\section{Response of the radial resistivity error to the growth rate}

\subsection{Question}

A model of a phosphorus-doped float-zone silicon crystal grows at $v_0=3$~mm/min. The dopant has an assumed equilibrium segregation coefficient $k_0=0.35$ and an assumed diffusivity in the melt $D=0.03$~mm$^2$/s. The solute layer in front of the interface has an assumed thickness $b=0.3$~mm on the axis and is thicker at the rim by an assumed $\delta b=0.03$~mm. All numerical results below belong to this model. The radial resistivity error of a cross-section is defined as
\begin{equation}
E=\frac{\rho_{\mathrm{rim}}-\rho_{\mathrm{axis}}}{\rho_{\mathrm{axis}}}.
\label{eq:def}
\end{equation}
The growth rate $v$ is now changed in turn to 1.5, 3.3, 6 and 24~mm/min, while $k_0$, $D$, $b$ and $\delta b$ are held fixed. What is the sign of $E$, and by what factor does its size change in each case?

\subsection{Resistivity and layer thickness}

We use the Burton--Prim--Slichter model with the following premises. The interface is planar and advances at constant speed $v$. Melt and crystal have equal densities, and the dopant does not diffuse in the crystal. Within the layer the dopant moves by diffusion and with the melt, which approaches the interface at speed $v$. Beyond the layer the melt is mixed and has the same concentration $C_L$ at all radii. Radial transport within the layer is omitted, so each radius poses a steady one-dimensional problem. The interface is in local equilibrium, with a constant $k_0$ between 0 and 1.

Let $z$ be the distance from the interface into the melt, $C(z)$ the number of dopant atoms per volume in the melt, and $C_s$ that in the crystal. In the steady state the dopant flux towards the interface is independent of $z$ and equals the rate of incorporation:
\begin{equation}
D\frac{dC}{dz}+vC=vC_s,\qquad C_s=k_0\,C(0).
\label{eq:flux}
\end{equation}
The solution is
\begin{equation}
C(z)=C_s\left[1+\frac{1-k_0}{k_0}\,\mathrm{e}^{-vz/D}\right].
\label{eq:profile}
\end{equation}
The condition $C(b)=C_L$ gives the effective segregation coefficient
\begin{equation}
k_{\mathrm{eff}}=\frac{C_s}{C_L}=\frac{k_0}{k_0+(1-k_0)\,\mathrm{e}^{-\Delta}},\qquad \Delta=\frac{vb}{D}.
\label{eq:keff}
\end{equation}
For $\Delta>0$ it lies between $k_0$ and 1. It increases with $\Delta$, since
\begin{equation}
\frac{d\ln k_{\mathrm{eff}}}{d\Delta}=\frac{(1-k_0)\,\mathrm{e}^{-\Delta}}{k_0+(1-k_0)\,\mathrm{e}^{-\Delta}}=1-k_{\mathrm{eff}}.
\label{eq:slope}
\end{equation}

The crystal is taken to contain a single, fully ionised donor and to conduct by electrons of density $C_s$ and constant mobility $\mu$. With $q$ the elementary charge, its resistivity is $\rho=1/(q\mu k_{\mathrm{eff}}C_L)$. At fixed $C_L$, $v$ and $D$, Eq.~\eqref{eq:slope} then gives
\begin{equation}
\frac{d\rho}{\rho}=-(1-k_{\mathrm{eff}})\,\frac{v}{D}\,db.
\label{eq:result}
\end{equation}
Axis and rim of one cross-section freeze at the same time from the same mixed melt. Hence $C_L$ cancels from Eq.~\eqref{eq:def}, even if it takes a different value at each growth rate. To first order in $\delta b$ the error is
\begin{equation}
E_1=-S(\Delta)\,\frac{\delta b}{b},\qquad S(\Delta)=\Delta\,(1-k_{\mathrm{eff}}),
\label{eq:first}
\end{equation}
where $\Delta$ and $k_{\mathrm{eff}}$ are taken on the axis. At the reference rate $v_0$ we have $\Delta_0=0.500$, $k_{\mathrm{eff}}=0.470$ and $E_1=-2.65$\,\%.

\subsection{Prediction by reasoning}

\paragraph{Sign.} For $k_0<1$ the growing crystal rejects dopant, which has to diffuse across the layer to reach the mixed melt. A thicker layer holds a higher concentration at the interface, so the rim takes up more dopant and has the lower resistivity. Because $S$ is positive, $E_1$ is negative at every growth rate. A layer that is thinner at the rim gives the opposite sign.

\paragraph{Size.} The growth rate enters Eq.~\eqref{eq:result} through two competing factors. Faster growth shortens the diffusion length $D/v$, so the same $\delta b$ counts for more. It also drives $k_{\mathrm{eff}}$ towards 1, which leaves less room for further enrichment. By Eq.~\eqref{eq:slope} the net logarithmic response is
\begin{equation}
n=\frac{d\ln|E_1|}{d\ln v}=\frac{d\ln S}{d\ln\Delta}=1-k_{\mathrm{eff}}\,\Delta.
\label{eq:exponent}
\end{equation}
The exponent $n$ is less than 1 and falls as $v$ rises, because both $k_{\mathrm{eff}}$ and $\Delta$ increase. Thus $\ln S$ is a concave function of $\ln\Delta$ and lies below its tangent. Write $f=v/v_0$ for the change of rate and $G$ for the factor by which the error changes. The tangent at the reference rate gives
\begin{equation}
G=\frac{S(f\Delta_0)}{S(\Delta_0)}\le f^{\,n_0},
\label{eq:tangent}
\end{equation}
where $n_0=0.765$ is the exponent at $v_0$. A second bound follows from Eq.~\eqref{eq:keff} and $k_{\mathrm{eff}}<1$:
\begin{equation}
S=k_{\mathrm{eff}}\,\frac{1-k_0}{k_0}\,\Delta\,\mathrm{e}^{-\Delta}<\frac{1-k_0}{k_0}\,\Delta\,\mathrm{e}^{-\Delta}.
\label{eq:tail}
\end{equation}
These relations predict the four responses.

\begin{enumerate}
\item At 1.5~mm/min the rate is halved. Since $n<1$, the error shrinks less than in proportion, and with Eq.~\eqref{eq:tangent} we expect $1/2<G<0.589$.

\item At 3.3~mm/min the rate is raised by 10\,\%. For this small step the tangent serves as an estimate, and the error should grow by slightly less than 7.6\,\%.

\item At 6~mm/min the rate is doubled and $\Delta$ reaches 1. The product $k_{\mathrm{eff}}\Delta$ stays below 1 along the way, so $n$ stays positive. The error grows but does not double: $1<G<1.70$.

\item At 24~mm/min the rate is eight times the reference and $\Delta=4$. Here $k_{\mathrm{eff}}\Delta>k_0\Delta=1.40$, so $n$ is negative and the error is falling with $v$. Equation~\eqref{eq:tail} gives $G<0.514$, an error smaller than at the reference rate.
\end{enumerate}

\subsection{Calculation}

Equations~\eqref{eq:keff} and \eqref{eq:first} give $E_1$ and $G$ at each rate. The model also yields the error for a finite step in thickness. By Eq.~\eqref{eq:keff}, $\rho$ is proportional to $1+[(1-k_0)/k_0]\,\mathrm{e}^{-\Delta}$. On the axis the two terms of this sum make up the fractions $k_{\mathrm{eff}}$ and $1-k_{\mathrm{eff}}$ of the total. At the rim the second term is multiplied by $\mathrm{e}^{-\varepsilon}$, with $\varepsilon=v\,\delta b/D$. Therefore
\begin{equation}
E=-(1-k_{\mathrm{eff}})\left(1-\mathrm{e}^{-\varepsilon}\right)=E_1\,\frac{1-\mathrm{e}^{-\varepsilon}}{\varepsilon}.
\label{eq:finite}
\end{equation}
The last factor expands as $1-\varepsilon/2+\dots$, so the first-order form requires $|\varepsilon|\ll1$. Table~\ref{tab:response} lists the results.

\begin{table}[ht]
\centering
\caption{Response of the model to the growth rate. $E_1$ is the first-order error for the thicker rim layer, and $G$ is its ratio to the reference value. $E_+$ and $E_-$ follow from Eq.~\eqref{eq:finite} for a rim layer thicker and thinner, respectively, by 0.03~mm.}
\label{tab:response}
\begin{tabular}{lcccccc}
\hline
$v$ (mm/min) & $\Delta$ & $k_{\mathrm{eff}}$ & $E_1$ (\%) & $G$ & $E_+$ (\%) & $E_-$ (\%) \\
\hline
1.5 & $0.250$ & $0.409$ & $-1.48$ & $0.558$ & $-1.46$ & $1.50$ \\
3 (reference) & $0.500$ & $0.470$ & $-2.65$ & $1$ & $-2.58$ & $2.72$ \\
3.3 & $0.550$ & $0.483$ & $-2.84$ & $1.07$ & $-2.77$ & $2.92$ \\
6 & $1$ & $0.594$ & $-4.06$ & $1.53$ & $-3.86$ & $4.27$ \\
24 & $4$ & $0.967$ & $-1.32$ & $0.497$ & $-1.08$ & $1.62$ \\
\hline
\end{tabular}
\end{table}

All four values of $G$ satisfy the predicted bounds, and the small increase of rate raises the error by 7.4\,\%. For the thicker rim layer the ratio $E_+/E_1$ is 0.975 at the reference rate and 0.824 at the highest rate, where $\varepsilon=0.400$. For either sign of the finite step, each change of rate moves the size of the error in the direction predicted at first order.

\subsection{Rate of largest error}

The exponent in Eq.~\eqref{eq:exponent} falls monotonically from 1 through zero, so $|E_1|$ has a single maximum, at $k_{\mathrm{eff}}\Delta=1$. With Eq.~\eqref{eq:keff} this condition becomes $(\Delta-1)\,\mathrm{e}^{\Delta-1}=(1-k_0)/(\mathrm{e}\,k_0)$. In terms of the principal branch of the Lambert function, defined by $W(x)\,\mathrm{e}^{W(x)}=x$, the position and height of the maximum are
\begin{equation}
\Delta_*=1+W\!\left(\frac{1-k_0}{\mathrm{e}\,k_0}\right),\qquad S(\Delta_*)=\Delta_*-1.
\label{eq:max}
\end{equation}
For the model, $\Delta_*=1.44$ and the corresponding rate is $v_*=\Delta_*D/b=8.64$~mm/min. There $E_1=-4.40$\,\%, which is 1.66 times the reference value. The reference rate lies below $v_*$, so at fixed layer thicknesses any reduction of the growth rate from 3~mm/min reduces the size of the first-order radial error.

A single peak dominates the plot of the size of the error against growth rate, drawn for $k_0=0.35$, $D=0.03$~mm$^2$/s, $b=0.3$~mm and $\delta b=0.03$~mm. Four of the five tabulated rates lie on the rising side of $|E_1|$, while 24~mm/min lies so far beyond $v_*$ that the error is below its reference value. The finite-step curves have the same shape, with $|E_+|$ below $|E_1|$ and $|E_-|$ above it.

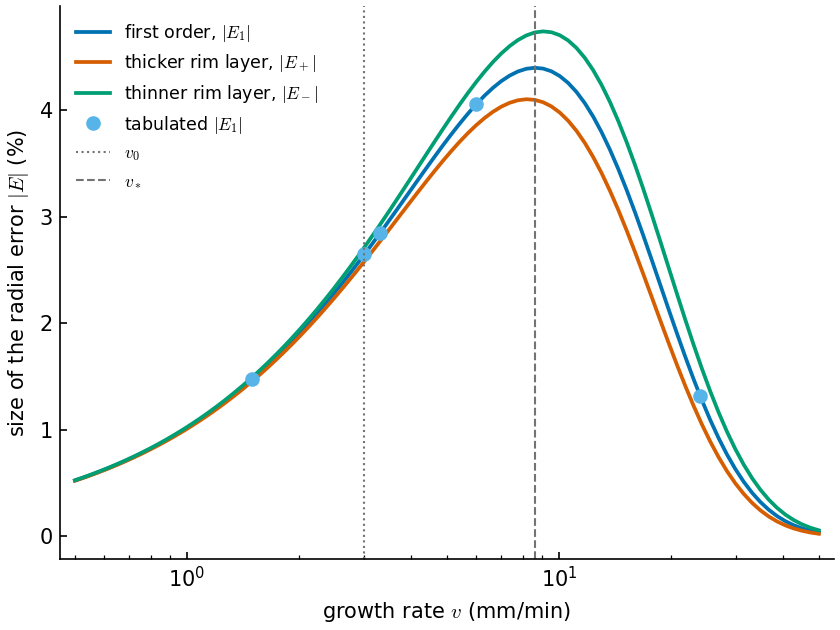

